Butterworth–Van Dyke circuit of a thickness-mode plate: figure of merit and load pulling

1. Premises and conventions

I take a piezoelectric plate of thickness d and electrode area A, with faces at z = ±d/2 and the polar axis along z. All fields depend on z alone, the lateral strains are zero, the faces are free of traction, and the electrodes are massless. Time dependence is exp(jωt), with ω = 2πf. Until section 4 the plate is lossless.

With stress T, strain S = du/dz, electric field E and displacement field D, all along z, the linear constitutive equations are

T = c S − h D
E = −h S + D/ε

Here c is the stiffness at constant D, h the piezoelectric constant and ε the permittivity at constant strain. I define

v = √(c/ρ), kt² = h²ε/c, Cc = εA/d, X = ωd/(2v)

with ρ the density and Cc the clamped capacitance. A positive stored energy requires kt² < 1.

2. Impedance of the plate

There is no free charge inside the plate, so dD/dz = 0 and D is uniform. The equation of motion −ρω²u = dT/dz then becomes

d²u/dz² = −(ω/v)² u

Its general solution is u = a sin(ωz/v) + b cos(ωz/v). The condition T = 0 on the two faces reads

c(ω/v)(a cos X ∓ b sin X) = hD at z = ±d/2

Subtracting the two conditions gives b sin X = 0. I take b = 0, since the even motion is not driven. What remains fixes a:

a = hD / [c(ω/v) cos X]

I count the voltage V as the potential at z = −d/2 minus that at z = +d/2, so V = ∫E dz across the plate. The current entering the electrode at z = −d/2 is I = jωAD. Then

V = Dd/ε − h[u(d/2) − u(−d/2)]
  = Dd/ε − 2ha sin X
  = (Dd/ε)[1 − kt² (tan X)/X]

The last step inserts a and uses 2v/(ωd) = 1/X. Dividing by I,

Z = V/I = [1 − kt² (tan X)/X] / (jωCc)

3. Reduction to one mode

Z has poles at Xn = nπ/2 with n odd, that is at ωp = nπv/d. Near one of them I write X = Xn + δ. Since tan(Xn + δ) = −cot δ = −1/δ + O(δ),

(tan X)/X = −1/(δXn) + 1/Xn² + O(δ)

A resonance term with the same pole, and even in ω, is

2/(Xn² − X²) = −1/(δXn) + 1/(2Xn²) + O(δ)

The difference of the two tends to 1/(2Xn²) = 2/(n²π²). My one-mode premise is that this difference keeps its value at Xn throughout the band considered. With

K = 8kt²/(n²π²)

and X/Xn = ω/ωp, the impedance becomes

Z = [B − K/(1 − ω²/ωp²)] / (jωCc), B = 1 − K/4

I assume B > K. Putting the bracket over one denominator gives

Z = (1/(jωC0)) (ωs² − ω²)/(ωp² − ω²)

C0 = Cc/B, ωs² = ωp²(1 − K/B)

So Z vanishes at ωs and diverges at ωp. Inverting,

Y = jωC0 [1 + (ωp² − ωs²)/(ωs² − ω²)]
  = jωC0 + jωC1/(1 − ω²/ωs²)

C1 = C0(ωp² − ωs²)/ωs²

A series arm of L1 and C1 has admittance 1/(jωL1 + 1/(jωC1)) = jωC1/(1 − ω²L1C1). This is the second term if L1 = 1/(ωs²C1). The plate near one mode is therefore C0 in parallel with a series L1–C1 arm. The definition of C1 rearranges to

fp = fs √(1 + C1/C0)

and inserting ωs²/ωp² = 1 − K/B gives

C1/C0 = K/(B − K)

For K → 0 the denominator tends to 1, so to leading order in kt²

C1/C0 ≈ 8kt²/(n²π²)

4. Loss and the figure of merit

I now model the loss of the mode by a constant resistance R1 in the series arm:

Y = jωC0 + 1/(R1 + jωL1 + 1/(jωC1))

I define Q = ωsL1/R1 = 1/(ωsR1C1), r = C1/C0 and

M = Q C1/C0 = 1/(ωsC0R1)

When is the resonator inductive? Because Im Z = −Im Y/|Y|², Im Z > 0 requires Im Y < 0. Let X1 = ωL1 − 1/(ωC1) be the reactance of the series arm. The condition is

ωC0(R1² + X1²) < X1

With s = ω²/ωs² I have X1 = (s − 1)/(ωC1) and R1² = s/(Q²ω²C1²). Multiplying the condition by ωC1²/C0, which is positive, gives

s/Q² + (s − 1)² < r(s − 1)

The left side is positive, so y = s − 1 must be positive. In terms of y,

y² − (r − 1/Q²) y + 1/Q² < 0

For y > 0 I divide by y:

y + 1/(Q²y) < r − 1/Q²

The left side has its minimum 2/Q at y = 1/Q. Hence an inductive band exists if and only if r > 2/Q + 1/Q², or

M > 2 + 1/Q

In the limit of large Q this is M > 2.

5. Pulling by a series load capacitor

I put CL in series with the resonator and ask where the total reactance vanishes. Without loss,

(ωs² − ω²)/[C0(ωp² − ω²)] + 1/CL = 0

Clearing denominators gives CL(ωs² − ω²) + C0(ωp² − ω²) = 0. Since C0ωp² = (C0 + C1)ωs², the loaded frequency is

fL = fs √(1 + x), x = C1/(C0 + CL)

For finite positive CL, x lies between 0 and C1/C0, so fL lies between fs and fp. For small x the fractional shift from fs is

Δf/fs = (fL − fs)/fs ≈ x/2 = C1/[2(C0 + CL)]

The error can be bounded. From √(1 + x) − 1 = x/(1 + √(1 + x)),

x/2 − [√(1 + x) − 1] = x[√(1 + x) − 1] / (2[1 + √(1 + x)])

The square bracket in the numerator is at most x/2 and the denominator is at least 4. The linear formula therefore overstates the fractional shift by at most x²/8.

With loss, zero total reactance requires Im Z = 1/(ωCL) > 0. The condition M > 2 + 1/Q is thus necessary for such a loaded resonance to exist.

6. Numerical illustration: a model PZT ceramic resonator

I set fs = 455 kHz and n = 1. The plate is a model: I assume kt = 0.5, Cc = 1000 pF and Q = 500. The load is CL = 3000 pF.

The coupling gives K = 0.2026 and C1/C0 = 0.2714. The circuit elements are

C0 = 1053 pF
C1 = 285.9 pF
L1 = 0.428 mH
R1 = 2.45 Ω

The antiresonance is at fp = 513.0 kHz, so fp/fs = 1.1276. Solving tan X = X/kt² for the first zero of the plate impedance of section 2 gives fp/fs = 1.1274. The two ratios agree to better than one part in a thousand.

The figure of merit is M = 136, which exceeds the threshold 2 + 1/Q = 2.002, so the model resonator has an inductive band.

For the load, x = 0.07053. The square-root formula gives fL = 470.77 kHz, a shift of 15.77 kHz. The linear formula gives 16.04 kHz, and the difference respects the bound fs x²/8 = 0.283 kHz. Keeping R1 and solving for zero total reactance moves fL by less than one part in ten thousand, so this model resonator is pulled from 455 kHz to 470.8 kHz.

The loaded frequency falls from near fp towards fs as CL grows, while the linear formula runs too high at small CL and even exceeds fp there. Both formulas are plotted against CL for the lossless resonator, with fs = 455 kHz, C0 = 1053 pF and C1 = 285.9 pF held fixed.

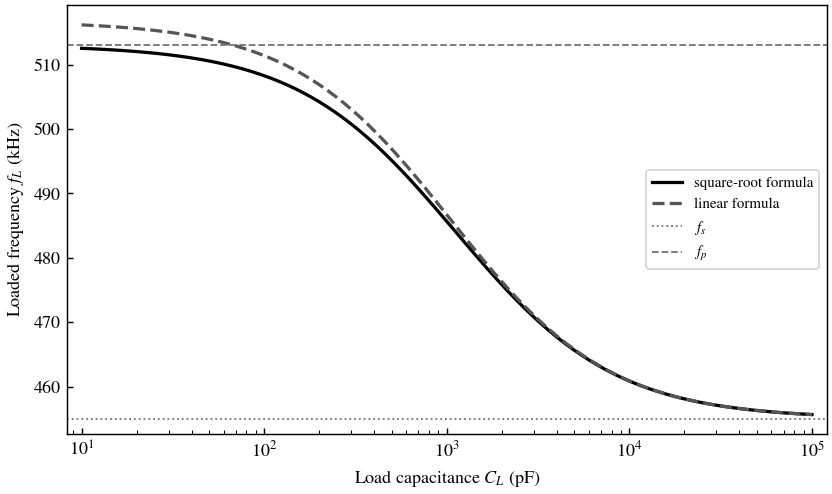

